# Surface-plasmon dispersion from the centroid of the induced charge

## The claim and its conventions

**Lecturer:** To first order in the wave number $q$, a surface plasmon on jellium has the frequency

$$\omega(q)=\omega_s\left[1-\tfrac12\,q\,d_\perp(\omega_s)\right],\qquad \omega_s=\frac{\omega_p}{\sqrt2}.$$

The length $d_\perp$ is the centroid of the induced charge, counted positive toward the vacuum.

**Student:** Centroid measured from where?

**Lecturer:** From the edge of the positive background, at $z=0$. The background is rigid and uniform, fills $z<0$, and would be neutralised by the electron density $\bar n$. The vacuum is at $z>0$. The equilibrium electron density $n_0(z)$ may spill over the edge, but the surface is neutral:

$$\int\left[\frac{n_0(z)}{\bar n}-\theta(-z)\right]dz=0 .$$

I use SI units, fields proportional to $e^{i(qx-\omega t)}$ with $q>0$, and electrostatics, so $\mathbf E=-\nabla\phi$. The induced charge density is $\rho(z)$, and

$$\sigma=\int\rho\,dz,\qquad d_\perp=\frac1\sigma\int z\,\rho\,dz ,$$

with $d_\perp$ taken in the limit $q\to0$. The plasma frequency follows from $\omega_p^2=\bar n e^2/(\varepsilon_0 m)$. Deep in the metal the electrons accelerate freely, which gives $\varepsilon(\omega)=1-\omega_p^2/\omega^2$.

**Student:** And how thick is the region where $\rho$ lives?

**Lecturer:** I assume that it fits into a layer $-L<z<L$ with $qL\ll1$, and that $n_0$ has vanished at $z=L$. The length $L$ is a bookkeeping device, so it has to drop out.

## First derivation: balance of charge

**Lecturer:** This route uses Coulomb's law, Newton's law and continuity. A charge sheet at $z'$ with the lateral factor $e^{iqx}$ produces a potential proportional to $e^{-q|z-z'|}/(2\varepsilon_0q)$. At the lower face of the layer all the charge lies above, so

$$E_z(-L)=-\frac{e^{-qL}}{2\varepsilon_0}\int\rho(z')\,e^{-qz'}dz'=-\frac{\sigma}{2\varepsilon_0}\,(1-qL-qd_\perp)+O(q^2).$$

**Student:** The minus sign in front of $d_\perp$ says that charge farther out pulls less on the metal.

**Lecturer:** Yes, because its field has decayed more on the way down. That field drives the current which feeds the layer. Free acceleration means $-i\omega\,\mathbf j=\varepsilon_0\omega_p^2\,\mathbf E$, hence

$$j_z(-L)=\frac{i\varepsilon_0\omega_p^2}{\omega}E_z(-L)=-\frac{i\omega_p^2\sigma}{2\omega}\,(1-qL-qd_\perp).$$

**Student:** Charge also flows sideways inside the layer. There the density is not uniform and the electrons push on each other. You can't use free acceleration there.

**Lecturer:** Not point by point, but I need only the integral $J_x=\int_{-L}^{L}j_x\,dz$. Consider the lateral forces on the whole layer:

- The equilibrium field has no $x$ component, so its force on the induced density has none either.
- The shear stress enters as a $z$ derivative. Its integral is the difference between the two faces, and I take the induced stress to vanish at both.
- The normal stress enters as $iq$ times its integral over the layer. I assume that this integral stays finite per unit $\sigma$ as $q\to0$, so the force is of order $q\sigma$.

What remains at leading order is the electric force on the equilibrium density. There $\phi=\sigma/(2\varepsilon_0q)$, so $E_x=-iq\phi=-i\sigma/(2\varepsilon_0)$. Neutrality gives $\int_{-L}^{L}n_0\,dz=\bar nL$, and therefore

$$J_x=\frac{i\varepsilon_0\omega_p^2}{\omega}\left(-\frac{i\sigma}{2\varepsilon_0}\right)L+O(q)=\frac{\omega_p^2\sigma}{2\omega}\,L+O(q).$$

**Student:** So the spill-out doesn't matter for the lateral current?

**Lecturer:** At this order it is invisible, because the layer holds as many electrons as it would with a sharp edge. This is the statement $d_\parallel=0$ for neutral jellium. Now integrate continuity over the layer:

$$-i\omega\sigma=j_z(-L)-iqJ_x=-\frac{i\omega_p^2\sigma}{2\omega}\left[(1-qL-qd_\perp)+qL\right].$$

The length $L$ cancels, and

$$\omega^2=\frac{\omega_p^2}{2}\,(1-qd_\perp)+O(q^2).$$

**Student:** But $d_\perp$ depends on $\omega$, so this is an implicit equation.

**Lecturer:** It is. I assume that $d_\perp(\omega)$ is smooth near $\omega_s$. The frequency differs from $\omega_s$ by order $q$, so replacing $d_\perp(\omega)$ by $d_\perp(\omega_s)$ changes the right-hand side at order $q^2$. The square root then gives

$$\omega=\omega_s\left[1-\tfrac12qd_\perp(\omega_s)\right]+O(q^2).$$

**Student:** I know the condition as a pole, $\varepsilon+1-(\varepsilon-1)qd_\perp=0$. Is that another result?

**Lecturer:** It is the same one. Since $\omega_p^2/\omega^2=1-\varepsilon$, the equation for $\omega^2$ becomes $2=(1-\varepsilon)(1-qd_\perp)$. Rearranged, this is your pole condition.

**Student:** What if $d_\perp$ is complex?

**Lecturer:** No step required it to be real. The real part of $d_\perp$ shifts the frequency, and the imaginary part gives $\mathrm{Im}\,\omega=-\tfrac12\omega_sq\,\mathrm{Im}\,d_\perp$. With the factor $e^{-i\omega t}$, a decaying mode has $\mathrm{Im}\,d_\perp>0$.

## Second derivation: a weighted divergence

**Student:** I'd trust it more if the centroid came out without adding up Coulomb potentials.

**Lecturer:** Then let us compare the true mode with the sharp-edge one. Define the polarisation by $\partial_t\mathbf P=\mathbf j$ and the displacement by $\mathbf D=\varepsilon_0\mathbf E+\mathbf P$. All induced charge is contained in $\mathbf P$, so

$$\partial_zD_z+iqD_x=0$$

holds everywhere, including the layer. Multiply by the weight $\psi(z)=e^{-q|z|}$ and integrate by parts:

$$\int\left(-\psi'D_z+iq\,\psi D_x\right)dz=0.\qquad\text{(A)}$$

**Student:** Why that weight?

**Lecturer:** It is the potential of the sharp-edge mode, and it obeys $\psi''=q^2\psi$ on either side of the edge. Let $\varepsilon_s(z)$ be $\varepsilon(\omega)$ for $z<0$ and 1 for $z>0$. Integrating by parts on each side gives

$$\int\varepsilon_0\varepsilon_s\left(\psi'\phi'+q^2\psi\phi\right)dz=\varepsilon_0q\,(\varepsilon+1)\,\phi(0).\qquad\text{(B)}$$

Subtract (A) from (B):

$$\varepsilon_0q(\varepsilon+1)\phi(0)=\int\psi'\left(\varepsilon_0\varepsilon_s\phi'+D_z\right)dz+q\int\psi\left(q\varepsilon_0\varepsilon_s\phi-iD_x\right)dz .$$

Outside the layer $\mathbf D=-\varepsilon_0\varepsilon_s\nabla\phi$, and both brackets vanish. The right-hand side therefore lives in the layer.

**Student:** The second integral looks like the lateral current again.

**Lecturer:** It is, and the lateral force balance evaluates it. To leading order $\psi=1$ and $\phi=\phi(0)$ across the layer, so the second term equals

$$\varepsilon_0q^2\phi(0)\,\frac{\omega_p^2}{\omega^2}\int\left[\frac{n_0(z)}{\bar n}-\theta(-z)\right]dz=0 .$$

Its corrections are of order $q^3\phi(0)$.

**Student:** And the first integral? You don't know $E_z$ inside the layer.

**Lecturer:** I need its integral. The divergence equation shows that $D_z$ equals a constant $D$ across the layer to leading order. The first integral is then of order $q^2\phi(0)$, which forces $\varepsilon+1$ to be of order $q$. Inside this integral I may therefore set $\varepsilon=-1$. With $\psi'=q$ below the edge and $\psi'=-q$ above it, both halves combine into

$$q\int_{-L}^{L}\left[\varepsilon_0E_z-D\,\mathrm{sgn}(z)\right]dz .$$

The bracket vanishes at both faces, because $\varepsilon_0E_z$ runs from $D/\varepsilon=-D$ to $D$. To leading order $\varepsilon_0E_z'=\rho$, so integration by parts yields

$$-q\int z\rho\,dz=-q\sigma d_\perp .$$

**Student:** The jump of $\mathrm{sgn}(z)$ should leave something behind.

**Lecturer:** It sits at $z=0$ and is multiplied by $z$, so it leaves nothing. The total charge is the rise of $\varepsilon_0E_z$, which is $\sigma=2D$. On the vacuum side the potential decays as $e^{-qz}$, so $D=\varepsilon_0q\phi(0)$ to leading order. Putting the pieces together,

$$\varepsilon_0q(\varepsilon+1)\phi(0)=-2qd_\perp\,\varepsilon_0q\,\phi(0)\quad\Rightarrow\quad\varepsilon+1=-2qd_\perp .$$

**Student:** Now I get $\omega^2=\omega_s^2/(1+qd_\perp)$. Earlier you had $\omega_s^2(1-qd_\perp)$. These are different functions.

**Lecturer:** They differ at order $q^2$, which both derivations have dropped. At first order each gives $\omega=\omega_s[1-\tfrac12qd_\perp(\omega_s)]$.

## A model in which the centroid can be computed

**Student:** So far $d_\perp$ is a symbol. Show me one case in which the sign comes out of the dynamics.

**Lecturer:** Take hydrodynamic electrons behind a hard wall at $z=0$, with uniform equilibrium density up to the wall. A pressure term with stiffness $\beta^2$ is added to Newton's law:

$$-i\omega\,\mathbf j=\varepsilon_0\omega_p^2\mathbf E-\beta^2\nabla\rho .$$

Take the divergence, and use continuity and Gauss's law. The result is $\beta^2\nabla^2\rho=(\omega_p^2-\omega^2)\rho$. For $\omega<\omega_p$ the induced charge is

$$\rho=\rho_0e^{\kappa z}\quad(z<0),\qquad\beta^2(\kappa^2-q^2)=\omega_p^2-\omega^2 .$$

Its centroid is $-1/\kappa$. In the limit $q\to0$,

$$d_\perp(\omega)=-\frac{\beta}{\sqrt{\omega_p^2-\omega^2}},\qquad d_\perp(\omega_s)=-\frac{\beta}{\omega_s}.$$

The general formula then gives $\omega=\omega_s+\tfrac12\beta q$.

**Student:** A positive slope, because the wall keeps the charge inside. But you inserted a centroid into a formula I was doubting. Can the model be solved without it?

**Lecturer:** Yes, at any $q$. No current crosses the wall, so at $z=0$ the electric force balances the pressure: $\varepsilon_0\omega_p^2E_z(0)=\beta^2\kappa\rho_0$. The field at the wall comes from the charge below it:

$$E_z(0)=\frac{1}{2\varepsilon_0}\int_{-\infty}^0\rho_0\,e^{(\kappa+q)z}dz=\frac{\rho_0}{2\varepsilon_0(\kappa+q)} .$$

Hence $\omega_p^2=2\beta^2\kappa(\kappa+q)$. Insert this into the relation between $\kappa$ and $\omega$:

$$\omega^2=2\beta^2\kappa(\kappa+q)-\beta^2(\kappa^2-q^2)=\beta^2(\kappa+q)^2 .$$

So $\kappa=\omega/\beta-q$. The wall condition becomes $\omega^2-\beta q\,\omega=\omega_s^2$, and its positive root is

$$\omega=\frac{\beta q}{2}+\sqrt{\omega_s^2+\frac{\beta^2q^2}{4}}=\omega_s+\frac{\beta q}{2}+\frac{\beta^2q^2}{8\omega_s}+\dots$$

The linear term agrees with the centroid formula.

**Student:** Give me numbers, so that I can see whether the quadratic term spoils it.

**Lecturer:** Take a model wiring metal with an assumed plasma energy $\hbar\omega_p$ of 15 eV. Let the stiffness be $\beta^2=\tfrac35v_F^2$, an assumption of the model, with $v_F=\hbar(3\pi^2\bar n)^{1/3}/m$ for free electrons. The wave number is 0.5 nm⁻¹.

| Quantity of the model | Value |
|---|---|
| $\bar n$ | 1.63 × 10²³ cm⁻³ |
| $\hbar\omega_s$ | 10.607 eV |
| $\beta$ | 1.52 × 10⁶ m/s |
| $d_\perp(\omega_s)$ | −0.0941 nm |
| $\hbar\omega$, linear formula | 10.856 eV |
| $\hbar\omega$, full root | 10.859 eV |

The linear shift is 0.249 eV. The full root lies 2.9 meV above the linear formula, so at this $q$ the linear term carries most of the shift.

The wave number $q$ is varied in the plot of $\hbar\omega$ for the hard-wall model, with $\hbar\omega_p$ held at 15 eV and $\beta$ at its value in the table. The full root and the linear formula leave $\hbar\omega_s$ with the same slope and nearly coincide at the tabulated $q$. Farther out the full root bends upward, away from the straight line.

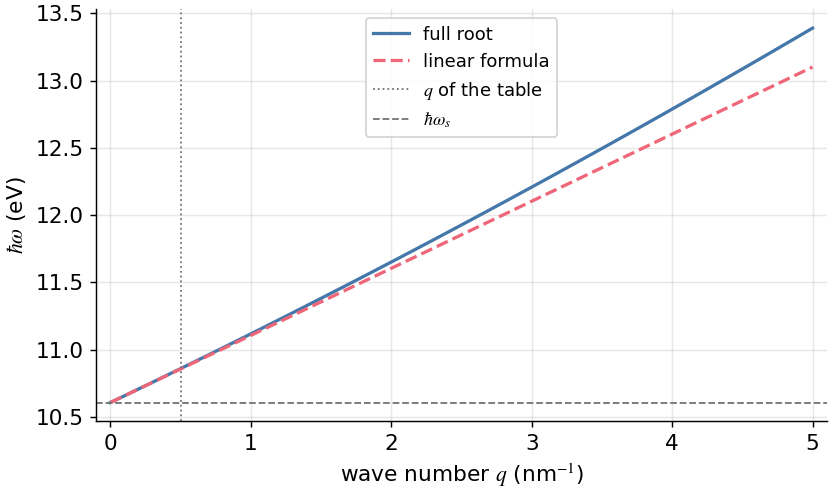

**Student:** And if the electrons spill out instead?

**Lecturer:** What counts is the centroid of the induced charge, not that of the equilibrium density. If the former lies outside the edge, at an assumed $d_\perp$ of 0.05 nm, the same $\omega_s$ and $q$ give a frequency lowered by 0.133 eV.

**Student:** You also dropped retardation.

**Lecturer:** That premise asks for $q\gg\omega_s/c$. Here the ratio $qc/\omega_s$ is 9.3.

## What each route assumes

**Student:** Both routes used the lateral force balance. How independent are they?

**Lecturer:** They share a physical model and differ in how they extract the frequency from it. The common premises are:

- electrostatic fields, a rigid uniform background and a neutral flat surface;
- free acceleration deep in the metal;
- induced charge within a layer that is thin compared with $1/q$, with a finite first moment;
- an integrated normal stress that stays finite per unit $\sigma$, and no induced stress at the faces of the layer;
- a function $d_\perp(\omega)$ that is smooth near $\omega_s$.

**Student:** And separately?

**Lecturer:** The charge balance adds the Coulomb potential of a single surface, with no other charges above or below. The centroid enters as the first moment of the charge, through the first-order term in $q$ of its field at the lower face, and the frequency follows from the rate at which charge arrives.

The weighted divergence doesn't sum Coulomb potentials. It needs a mode that decays on both sides, and it uses the fact that $\varepsilon+1$ is of order $q$. There the centroid enters through the integral of the normal field across the layer.

**Student:** And $\omega_s+\tfrac12\beta q$ needs more than either?

**Lecturer:** Yes. It adds the linear pressure law, the uniform density up to the wall and the vanishing normal current there. Those premises fix $d_\perp=-\beta/\omega_s$. Change them and the centroid may change, while the relation between centroid and slope stands as long as the common premises hold.